# Water limit for fluorinating a dioxide with HF: a two-state model

HF turns an oxide into a fluoride and releases water, which drives the reverse reaction. A block of solid with two states, all oxide or all fluoride, gives the water pressure at which the preferred direction changes.

## Premises

The reaction, per metal atom M of valence $n$, is

$$\mathrm{MO}_{n/2}(s)+n\,\mathrm{HF}(g)\rightleftharpoons \mathrm{MF}_n(s)+\tfrac n2\,\mathrm{H_2O}(g).$$

- Both solids are pure, with unit activity.
- The gases are ideal, and reservoirs hold their pressures and the temperature $T$ fixed.
- The standard pressure $p_0$ is 10⁵ Pa.
- The block holds $N$ formula units, which convert together. Each contributes its bulk Gibbs energy, with no surface term.

## Closed-form solution

Converting one mole of formula units changes the Gibbs energy of solid plus reservoirs by

$$\Delta G=\Delta G^\circ+RT\ln Q,\qquad Q=\frac{(p_{\mathrm{H_2O}}/p_0)^{n/2}}{(p_{\mathrm{HF}}/p_0)^n}=\left(\frac{p_{\mathrm{H_2O}}\,p_0}{p_{\mathrm{HF}}^2}\right)^{n/2}.$$

With $K=e^{-\Delta G^\circ/RT}$, the Boltzmann weight of the fluoride state relative to the oxide state is $e^{-N\Delta G/RT}=(K/Q)^N$. Define the water limit

$$p_{\lim}=K^{2/n}\,\frac{p_{\mathrm{HF}}^2}{p_0}.$$

Then $Q/K=(p_{\mathrm{H_2O}}/p_{\lim})^{n/2}$, and the probability of finding the block fluorinated is

$$\theta_N=\frac{1}{1+(p_{\mathrm{H_2O}}/p_{\lim})^{Nn/2}}.$$

Fluoride is the more probable state exactly when $p_{\mathrm{H_2O}}<p_{\lim}$, for every $N$. The smallest model, $N=1$, therefore already has the correct limit.

## Numbers for a model dioxide

Take $n=4$, the stoichiometry of ZrO₂ going to ZrF₄, at 520 K. The model dioxide has an assumed $\Delta G^\circ$ of −65 kJ per mole of formula units at this temperature. This gives $K$ = 3.38 × 10⁶ and $K^{2/n}=K^{1/2}$ = 1840.

At an HF pressure of 10 Pa, the water limit is 1.84 Pa. Doubling the HF pressure raises it fourfold, to 7.36 Pa.

At the original HF pressure, the fluoride probabilities are:

| Water pressure (Pa) | $\theta_1$ | $\theta_3$ |
|---:|---:|---:|
| 1 | 0.772 | 0.975 |
| 4 | 0.175 | 0.00936 |

The first row lies below the limit and the second above it. The larger block favours the preferred state more strongly in both rows.

## Comparison with the general statement

For a macroscopic solid, let $N\to\infty$. Then $\theta_N\to1$ below $p_{\lim}$ and $\theta_N\to0$ above it. This is the bulk criterion $\Delta G<0$:

$$\boxed{\frac{p_{\mathrm{H_2O}}\,p_0}{p_{\mathrm{HF}}^2}<K^{2/n}}$$

A finite block keeps a nonzero fluoride probability above the limit. The bulk limit removes it and makes the threshold sharp.

Blocks of 3 and 10 formula units switch from fluoride to oxide over a narrower range of water pressure than a single unit does, as the plot of $\theta_N$ shows for the model dioxide at 520 K and an HF pressure of 10 Pa. All three curves cross at $p_{\lim}$, where both states are equally probable.

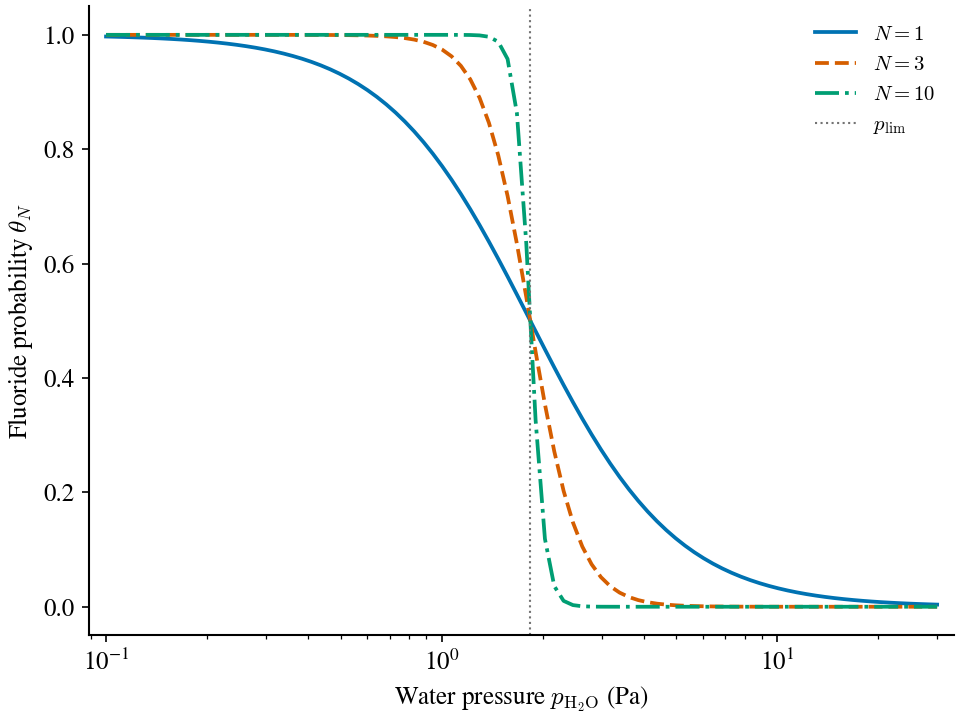

## Consequence for the process pressure

Multiply the criterion by $p_{\mathrm{HF}}/p_0$ to obtain the tolerated water-to-HF ratio:

$$\frac{p_{\mathrm{H_2O}}}{p_{\mathrm{HF}}}<K^{2/n}\,\frac{p_{\mathrm{HF}}}{p_0}.$$

This ratio falls in proportion to the HF pressure. In the model, 1 Pa of water with 10 Pa of HF permits bulk fluorination. Reducing both pressures tenfold leaves 0.100 Pa of water against a limit of 0.0184 Pa, so the bulk reaction now favours the oxide. An unchanged gas composition therefore does not guarantee an unchanged reaction direction.